Dear Ingrid,

A trench fills without a void when no part of it is sealed off before it is full. If the film grows more slowly at depth than at the mouth, and the floor film alone cannot fill the trench by the time the mouth closes, the walls must lean far enough for the narrower lower part to make up for the slower growth. The problem below turns this into a minimum wall angle for your oxide gap, and the solution derives each formula that it uses.

PROBLEM

A long, symmetric trench has mouth width W = 300 nm and depth H = 600 nm. Its walls are straight and its floor is flat. Each wall makes an angle α with the vertical, and the trench narrows downward. Depth z is measured from the mouth, z = 0, to the floor, z = H.

The trench is filled with silane-based oxide, described by this model:

1. At fixed depth z, each wall film advances horizontally at the rate

   g(z) = g₀ [1 − (1 − s) z/H].

   The rate does not change with time. The assumed mouth rate is g₀ = 2 nm/s and the assumed ratio of the rate at depth H to that at the mouth is s = 0.5.

2. The floor film has a flat top and rises at the assumed vertical rate s g₀. A point is filled as soon as either a wall film or the floor film reaches it.

3. Growth below a closed part of the gap stops at the moment of closure. Above the plane z = 0 the opening stays at least as wide as in that plane until the mouth closes.

A void is a region of non-zero cross-section that is still empty when its path to the gas closes.

(a) Find the smallest wall angle that gives a void-free fill, and the floor width at that angle.

(b) For α = 4°, find the height, the greatest width and the cross-sectional area of the void.

(c) For α = 9°, show that the trench fills without a void, and find how deep the open part of the gap still is after 65 s.

(d) The angle must stay at 4°. Find the smallest s that gives a void-free fill at the original mouth width. Then find the largest mouth width below 2H/s that gives one at the original s and H.

SOLUTION

(a) The minimum angle

Each wall moves inward by z tan α between the mouth and depth z, so the empty trench has the width

   w(z) = W − 2z tan α.

The floor has a positive width if tan α < W/(2H), and I take this to hold throughout.

Two wall films close the gap at depth z, each advancing at g(z). Without help from the floor film they meet at the time

   t(z) = w(z) / [2g(z)] = (W − 2z tan α) / {2g₀ [1 − (1 − s) z/H]}.

At the mouth this is t(0) = W/(2g₀). The order of closure follows from the slope of t(z). The quotient rule gives

   dt/dz = [(1 − s)W/H − 2 tan α] / {2g₀ [1 − (1 − s) z/H]²}.

The terms in z have cancelled in the numerator, and the denominator is positive for 0 < s < 1. The slope therefore has the same sign at every depth, which leaves two cases.

If 2 tan α ≥ (1 − s)W/H, then t(z) does not increase with depth. Every level closes no later than the levels above it, so the gas path stays open until the level is full. The floor film can fill the lowest part sooner, but it closes nothing above itself. There is no void.

If 2 tan α < (1 − s)W/H, then t(z) increases with depth and the mouth closes before the wall films meet anywhere below it. By then the floor film has risen by

   d = s g₀ t(0) = sW/2.

Here d = 0.5 × 300 nm / 2 = 75 nm, which is less than H = 600 nm. The floor film has not reached the mouth, so an empty region remains between them.

For sW/2 < H, the fill is thus void-free if and only if

   tan α ≥ tan α_min = (1 − s)W / (2H).

With the data,

   tan α_min = (1 − 0.5) × 300 nm / (2 × 600 nm) = 0.125,

   α_min = 7.13°.

The floor width at this angle is

   w(H) = W − 2H tan α_min = W − (1 − s)W = sW = 0.5 × 300 nm = 150 nm.

This gives a simple way to picture the limit: the floor is narrower than the mouth by the same factor s by which growth is slower there. At α_min the wall films meet at all depths at the same time,

   t(0) = 300 nm / (2 × 2 nm/s) = 75 s.

The rate g₀ sets this time but does not enter the angle.

Depth z runs from the mouth to the floor in the plot below, which shows the time t(z) at which the wall films alone would meet if growth went on at every depth, for three wall angles at fixed W = 300 nm, H = 600 nm, s = 0.5 and g₀ = 2 nm/s. At 4° the time rises with depth, so the mouth closes first; at α_min it is the same at every depth. At 9° it falls with depth, so the wall films meet first at the floor and last at the mouth.

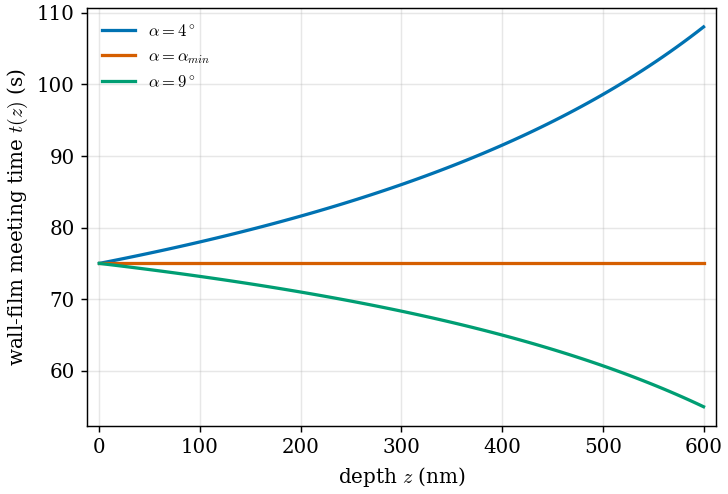

(b) The void at 4°

The angle is below α_min, so the mouth closes first, at t(0) = 75 s. The wall films alone would need longer to meet at the floor. The width there is

   w(H) = 300 nm − 2 × 600 nm × tan 4° = 216 nm,

and the rate there is s g₀ = 1 nm/s, so

   t(H) = 216 nm / (2 × 1 nm/s) = 108 s.

To find the shape of the void, subtract the two wall films from the original width at the moment when the mouth closes. Since 2g₀t(0) = W, the gap left between the wall films is

   b(z) = w(z) − 2g(z)t(0)
        = W − 2z tan α − W[1 − (1 − s) z/H]
        = 2z (tan α_min − tan α).

The gap is zero at the mouth and widens in proportion to depth. The void is a triangle with its tip at the mouth and its base on the floor film. Its height is

   H − d = 600 nm − 75 nm = 525 nm.

The difference of the tangents is

   tan α_min − tan α = 0.125 − 0.0699 = 0.0551,

so the greatest width, at the base, is

   b(H − d) = 2 × 525 nm × 0.0551 = 57.8 nm.

The area of the triangle is half the base times the height:

   A = (tan α_min − tan α)(H − d)² = 1.52 × 10⁴ nm².

For comparison, the empty trench has the cross-section

   A₀ = WH − H² tan α = 1.55 × 10⁵ nm².

The void takes up A/A₀ = 9.80 percent of it.

(c) Closure from below at 9°

Now tan α = 0.158, which is above tan α_min = 0.125 and below W/(2H) = 0.250. The floor still has a positive width, and the condition from part (a) is met. The times show the order of closure. The floor width is

   w(H) = 300 nm − 2 × 600 nm × tan 9° = 110 nm,

so the wall films meet at the floor at

   t(H) = 110 nm / (2 × 1 nm/s) = 55.0 s.

The mouth closes later, at 75 s. Between these two times the point of closure moves upward.

Let p = g₀t be the horizontal advance of one wall film at the mouth. The wall films meet at the depth z_c where the original width equals the thickness of both films:

   W − 2z_c tan α = 2p [1 − (1 − s) z_c/H].

Collecting the terms in z_c gives

   z_c = (W − 2p) / [2 tan α − 2p(1 − s)/H].

Before the mouth closes, 2p < W. The numerator is then positive, and the subtracted term in the denominator is smaller than (1 − s)W/H = 2 tan α_min, so the denominator is positive too.

After 65 s,

   p = 2 nm/s × 65 s = 130 nm,

   W − 2p = 40 nm,

   2 tan α − 2p(1 − s)/H = 0.100,

   z_c = 400 nm.

The top of the floor film is then at the depth H − s g₀t = 535 nm, which lies below z_c. The open part of the gap therefore ends where the wall films meet. It is 400 nm deep, and everything beneath it is full.

(d) Two ways to keep 4°

First keep W and H and change s. Solving the condition of part (a) for s gives

   s ≥ 1 − 2H tan α / W
     = 1 − 2 × 600 nm × 0.0699 / (300 nm)
     = 0.720.

The growth rate at depth H must be raised from 0.5 to at least 0.720 of the mouth rate. The right-hand side is also w(H)/W, the ratio of floor width to mouth width, in line with the picture in part (a).

Next keep s and H and change the mouth width within the range W < 2H/s = 2400 nm. There sW/2 < H, so the condition of part (a) applies. Solving it for W gives

   W ≤ 2H tan α / (1 − s)
     = 2 × 600 nm × 0.0699 / (1 − 0.5)
     = 168 nm.

A narrower mouth helps because it closes sooner. The wall film at the mouth then has less time to get ahead of the film below. At this largest width in the range the floor is 83.9 nm wide, which is again s times the mouth width.

WHAT TO CARRY OVER TO ANOTHER TRENCH

The ratio s belongs to the depth H at which it is defined. To compare trenches of different depth, use the fractional loss of growth rate per unit depth,

   κ = (1 − s)/H = (1 − 0.5) / (600 nm) = 8.33 × 10⁻⁴ nm⁻¹.

The condition then reads

   tan α ≥ κW/2.

If two trenches have the same κ and the same mouth width, they need the same minimum angle even if their depths differ, as long as the premises of the model and sW/2 < H hold in both, each with its own s and H. Putting a new H into the first form while keeping the old s would change κ, and so describe a different growth profile.

The condition also survives a drift of the mouth rate during the run, provided that the bracket in g(z) stays the same and the floor rate remains s times the mouth rate. The advance at the mouth is then the time integral of g₀, and the mouth closes when this integral reaches W/2. The wall film at depth z has by then advanced by (W/2)[1 − (1 − s) z/H], as before. The drift changes the time of closure and leaves both the minimum angle and the shape of the void unchanged.

For your gap, the model's answer is a wall angle of at least 7.13° from the vertical, or equivalently a floor no wider than 150 nm under a mouth of 300 nm.

Yours,
Tomas